\subsection*{Minimum trapped charge that protects the interlayer of a ferroelectric transistor}

\paragraph{Problem.}
A gate stack consists of a metal gate, a SrBi$_2$Ta$_2$O$_9$ film of thickness $t_f=300$ nm, a HfO$_2$ buffer (the interlayer) of thickness $t_i=5$ nm, and the channel. Both films are described by a model with assumed round parameters, so all results are those of the model.
\begin{itemize}
\item Ferroelectric (assumed): switchable polarisation $P_s=8\ \mu\mathrm{C/cm^2}$, background relative permittivity $\varepsilon_f=200$, coercive field $E_c=50$ kV/cm.
\item Interlayer (assumed): relative permittivity $\varepsilon_i=20$, breakdown field $E_{bd}=4$ MV/cm for either field direction.
\end{itemize}
Writing takes the field in the ferroelectric to $E_w=100$ kV/cm, directed towards the channel. Erasing takes it to $-E_w$. Charge can be trapped at the interface between the two films.
\begin{enumerate}
\item[(a)] Find the interlayer field in the write state without trapped charge.
\item[(b)] Find the least trapped charge that keeps this field from exceeding $E_{bd}$, and the number of trapped electrons per area.
\item[(c)] Find the write voltage with this charge. Would the interlayer be safe at the same voltage without it?
\item[(d)] The voltage is returned to zero and the charge stays trapped. Find both fields. Is the polarisation retained?
\item[(e)] Can one fixed trapped charge protect the interlayer in both writing and erasing?
\end{enumerate}

\paragraph{Premises and conventions.}
The stack is planar and laterally uniform, and the fields are electrostatic. The $z$ axis points from the gate to the channel; fields, displacements and the polarisation $P$ are $z$ components. Neither film holds free charge in its volume. Gate and channel are equipotential conductors with equal work functions, and $V$ is the gate potential relative to the channel.

The trapped charge is a sheet of density $-Q$ at the interface, so $Q>0$ means trapped electrons. The polarisation $P$ leaves a bound charge $+P$ per area on the same interface. Hence $Q$ opposes $P$ when the two have the same sign.

The hysteresis loop is square: $P$ becomes $+P_s$ for $E_f>E_c$, becomes $-P_s$ for $E_f<-E_c$, and keeps its value for $|E_f|<E_c$. All non-switching response is contained in $\varepsilon_f$. The interlayer is linear and counts as protected when $|E_i|\le E_{bd}$, equality being the marginal case. A computed $|E_i|>E_{bd}$ is the field that an intact layer would have to carry.

\paragraph{Solution: field balance.}
The displacements in the two films are
\begin{equation}
D_f=P+\varepsilon_0\varepsilon_fE_f,\qquad D_i=\varepsilon_0\varepsilon_iE_i .
\end{equation}
Without free volume charge each is constant within its film. Gauss's law for a flat box enclosing the interface gives $D_i-D_f=-Q$, that is
\begin{equation}\label{eq:balance}
\varepsilon_0\varepsilon_iE_i=P+\varepsilon_0\varepsilon_fE_f-Q .
\end{equation}
The largest displacement that the interlayer can carry is
\begin{equation}
D_{bd}=\varepsilon_0\varepsilon_iE_{bd}.
\end{equation}
By \eqref{eq:balance}, the condition $|E_i|\le E_{bd}$ reads $|D_f-Q|\le D_{bd}$, or
\begin{equation}\label{eq:window}
D_f-D_{bd}\le Q\le D_f+D_{bd}.
\end{equation}
Take $D_f>0$. If $D_f\le D_{bd}$, this interval contains $Q=0$ and no charge is needed. Otherwise its lower end is positive. The least opposing charge is therefore
\begin{equation}\label{eq:qmin}
Q_{\min}=\max\bigl(0,\;P+\varepsilon_0\varepsilon_fE_f-\varepsilon_0\varepsilon_iE_{bd}\bigr).
\end{equation}
No thickness enters. At given $P$ and $E_f$, a thicker interlayer with the same $\varepsilon_i$ and $E_{bd}$ needs the same charge.

\paragraph{(a) No trapped charge.}
With $\varepsilon_0=0.08854$ pF/cm,
\begin{equation}
\varepsilon_0\varepsilon_f=17.7\ \mathrm{pF/cm},\qquad
\varepsilon_0\varepsilon_i=1.77\ \mathrm{pF/cm}.
\end{equation}
The units combine as $(\mathrm{pF/cm})(\mathrm{MV/cm})=\mu\mathrm{C/cm^2}$. Since $E_w>E_c$, the write state has $P=P_s$, and $D_f$ takes the value
\begin{equation}
\begin{aligned}
D_w&=P_s+\varepsilon_0\varepsilon_fE_w\\
&=8\ \mu\mathrm{C/cm^2}+(17.7\ \mathrm{pF/cm})(0.100\ \mathrm{MV/cm})\\
&=9.77\ \mu\mathrm{C/cm^2}.
\end{aligned}
\end{equation}
Setting $Q=0$ in \eqref{eq:balance},
\begin{equation}
E_i=\frac{9.77\ \mu\mathrm{C/cm^2}}{1.77\ \mathrm{pF/cm}}=5.52\ \mathrm{MV/cm}.
\end{equation}
This is 1.38 times $E_{bd}$: the interlayer is not protected.

\paragraph{(b) Minimum charge.}
The interlayer can carry
\begin{equation}
D_{bd}=(1.77\ \mathrm{pF/cm})(4\ \mathrm{MV/cm})=7.08\ \mu\mathrm{C/cm^2}.
\end{equation}
This is less than $D_w$, so \eqref{eq:qmin} gives
\begin{equation}
Q_{\min}=(9.77-7.08)\ \mu\mathrm{C/cm^2}=2.69\ \mu\mathrm{C/cm^2},
\end{equation}
which is 33.6\,\% of $P_s$. With the elementary charge $e$, the number of trapped electrons per area is
\begin{equation}
N_{\min}=\frac{Q_{\min}}{e}=\frac{2.69 \times 10^{-6}\ \mathrm{C/cm^2}}{1.602 \times 10^{-19}\ \mathrm{C}}=1.68 \times 10^{13}\ \mathrm{cm^{-2}}.
\end{equation}
The upper end of \eqref{eq:window} is $D_w+D_{bd}=16.85\ \mu\mathrm{C/cm^2}$. A larger charge would drive $E_i$ below $-E_{bd}$.

\paragraph{(c) Write voltage.}
The voltage is the sum of the drops across the films:
\begin{equation}\label{eq:volt}
V=E_ft_f+E_it_i .
\end{equation}
At $Q=Q_{\min}$ the write state has $E_f=E_w$ and $E_i=E_{bd}$, so
\begin{equation}
V_w=E_wt_f+E_{bd}t_i=3\ \mathrm{V}+2\ \mathrm{V}=5\ \mathrm{V}.
\end{equation}
When $V$ is prescribed instead of $E_f$, both fields depend on $Q$. Define the capacitances per area
\begin{equation}
\begin{aligned}
C_f&=\varepsilon_0\varepsilon_f/t_f=0.590\ \mu\mathrm{F/cm^2},\\
C_i&=\varepsilon_0\varepsilon_i/t_i=3.54\ \mu\mathrm{F/cm^2},
\end{aligned}
\end{equation}
with sum $C_f+C_i=4.13\ \mu\mathrm{F/cm^2}$. Equation \eqref{eq:balance} becomes $C_iE_it_i-C_fE_ft_f=P-Q$. Solving it together with \eqref{eq:volt},
\begin{equation}\label{eq:fields}
E_f=\frac{C_iV-(P-Q)}{(C_f+C_i)\,t_f},\qquad
E_i=\frac{C_fV+(P-Q)}{(C_f+C_i)\,t_i}.
\end{equation}
At fixed $V$ and $P$, raising $Q$ lowers $E_i$ and raises $E_f$.

For $V=V_w$, $P=P_s$ and $Q=0$, \eqref{eq:fields} gives $E_f=78.3$ kV/cm. This exceeds $E_c$, consistent with $P=P_s$. The interlayer field is $E_i=5.30$ MV/cm, above $E_{bd}$. Without the charge the interlayer is not safe at $V_w$ either.

\paragraph{(d) Zero voltage.}
Suppose that $P=P_s$ survives, with $Q=Q_{\min}$. The uncompensated charge is $P_s-Q_{\min}=5.31\ \mu\mathrm{C/cm^2}$. At $V=0$, \eqref{eq:fields} gives
\begin{equation}
\begin{aligned}
E_f&=-\frac{5.31\ \mu\mathrm{C/cm^2}}{(4.13\ \mu\mathrm{F/cm^2})(300\ \mathrm{nm})}=-42.9\ \mathrm{kV/cm},\\
E_i&=\frac{5.31\ \mu\mathrm{C/cm^2}}{(4.13\ \mu\mathrm{F/cm^2})(5\ \mathrm{nm})}=2.57\ \mathrm{MV/cm}.
\end{aligned}
\end{equation}
The field in the ferroelectric now opposes $P$, but its magnitude is below $E_c$. Both fields are linear in $V$, so on the way from $V_w$ to zero $E_f$ stays above $-E_c$ and $E_i$ stays between zero and $E_{bd}$. The polarisation is retained, as supposed, and the interlayer remains protected.

For $Q=0$ the same formula would give $E_f=-64.5$ kV/cm, beyond $-E_c$. In this stack the full polarisation cannot persist at zero voltage without opposing charge.

\paragraph{(e) Erasing.}
The erase state has $P=-P_s$ and $E_f=-E_w$, hence $D_f=-D_w$. If the charge $Q=Q_{\min}$ stays in place, \eqref{eq:balance} gives
\begin{equation}
E_i=-\frac{D_w+Q_{\min}}{\varepsilon_0\varepsilon_i}
=-\frac{12.46\ \mu\mathrm{C/cm^2}}{1.77\ \mathrm{pF/cm}}
=-7.04\ \mathrm{MV/cm},
\end{equation}
larger in magnitude than the field found in (a). For any fixed $Q$, the larger of the write and erase field magnitudes is
\begin{equation}
\frac{\max\bigl(|D_w-Q|,\,|D_w+Q|\bigr)}{\varepsilon_0\varepsilon_i}=\frac{D_w+|Q|}{\varepsilon_0\varepsilon_i}.
\end{equation}
Since $D_w>D_{bd}$, this exceeds $E_{bd}$ for every $Q$: no fixed charge protects both states.

By \eqref{eq:window}, writing requires $Q\ge Q_{\min}$, while erasing requires $Q\le-D_w+D_{bd}=-Q_{\min}$, a net positive sheet. The trapped charge must therefore change sign with the polarisation. Between the two states it must change by at least
\begin{equation}
\Delta Q=2Q_{\min}=5.37\ \mu\mathrm{C/cm^2},
\end{equation}
that is, by $3.35 \times 10^{13}$ elementary charges per cm$^2$.

The interlayer field magnitude $|E_i|$ from \eqref{eq:balance} is plotted against $Q$ for the write and erase states, with $P=\pm8\ \mu\mathrm{C/cm^2}$ and $E_f=\pm100$ kV/cm held fixed. The write curve is at or below $E_{bd}$ for $Q$ from $Q_{\min}=2.69\ \mu\mathrm{C/cm^2}$ to $16.85\ \mu\mathrm{C/cm^2}$, and the erase curve in the mirror interval of negative $Q$. The two intervals are separated by the gap $2Q_{\min}$, in which the curves cross at $Q=0$ and $5.52$ MV/cm, above the breakdown field.

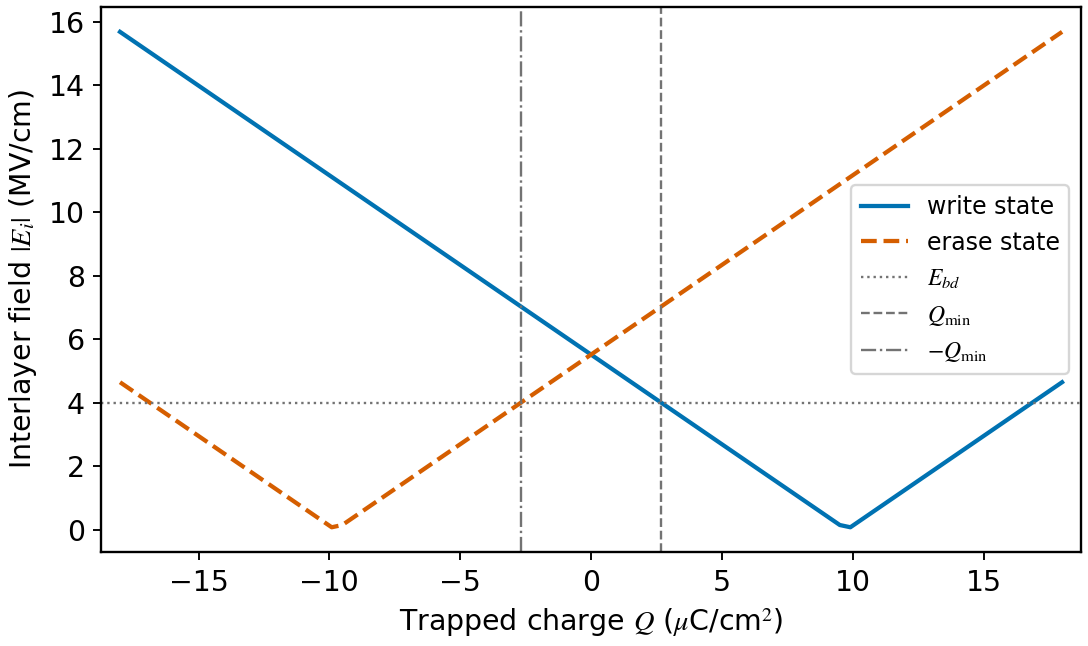

